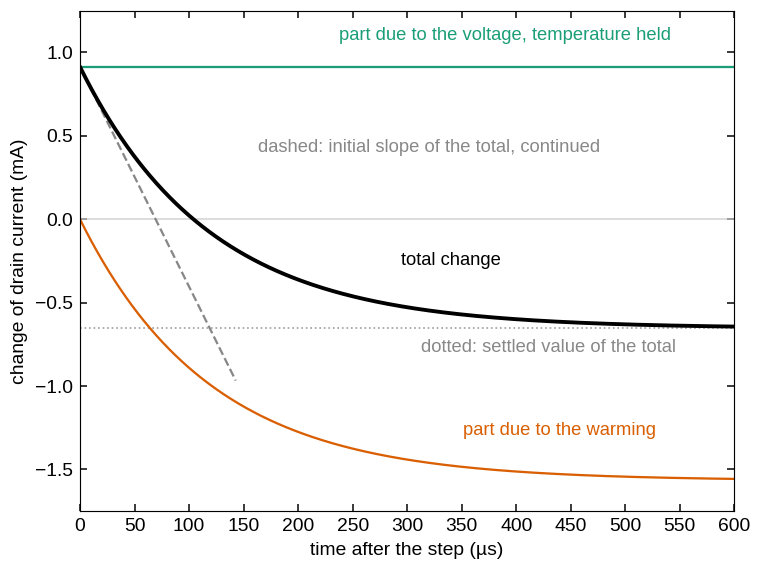

> **Q:** These curves come from my model of a self-heating transistor: one channel temperature, one heat capacity, fixed gate voltage. At 20 V and 0.639 A, the drain voltage steps up by 0.1 V. I need the thermal time constant $rC$ for a circuit simulator ($r$ is the differential thermal resistance, $C$ the heat capacity). Can I get it from the plot without knowing how strongly the current depends on temperature?

**A:** Yes. You need one time and two heights from the plot, plus your bias point.

**1. Read the time.** Follow the dashed line down to the dotted one. The time at which they cross is $\tau$, the time constant of the current. It isn't yet $rC$, because the heating power changes while the channel warms.

**2. Get the extra power at both ends.** For a small step it is $\delta P = I\,\delta V + V\,\delta I$. The first term is 63.9 mW throughout. For the second, use the black curve's starting and settled heights, about +0.91 and −0.65 mA:

- start: $\delta P_0 = 63.9 + 20\times0.91 \approx 82.1$ mW
- settled: $\delta P_\infty = 63.9 - 20\times0.65 = 50.9$ mW

**3. Correct the time.** The channel starts to warm at the rate $\delta P_0/C$ and ends up warmer by $r\,\delta P_\infty$. The initial slope, continued, covers that rise in

$$\tau=\frac{r\,\delta P_\infty}{\delta P_0/C}\quad\Rightarrow\quad rC=\tau\,\frac{\delta P_0}{\delta P_\infty}\approx1.61\,\tau .$$

The temperature coefficient of the current has dropped out: it scales the orange curve's initial slope and its final depth alike. With your reading of $\tau$ you should land near 190 µs.

Enter that value, not $\tau$, in the simulator's thermal network. At fixed drain voltage the falling current cuts the heating, so the response settles sooner than the thermal network would under a constant power step. The simulator produces this speed-up itself; if you enter $\tau$, you count it twice.

**Before using this on measured data,** test the shape. A single exponential has completed 63% of its fall at $\tau$, which here means $0.91-0.63\times1.56\approx-0.07$ mA. Look at the black curve directly above the dashed–dotted crossing: it should be just below zero, and it is. A real heat path is distributed and has many time constants, so the early slope is steeper and the crossing no longer gives one meaningful $rC$.

The plot and bias point fix only the product. To split it, you need $r$ at the hot operating point. If your model gives 19.2 K/W there, $C$ is about 10 µJ/K.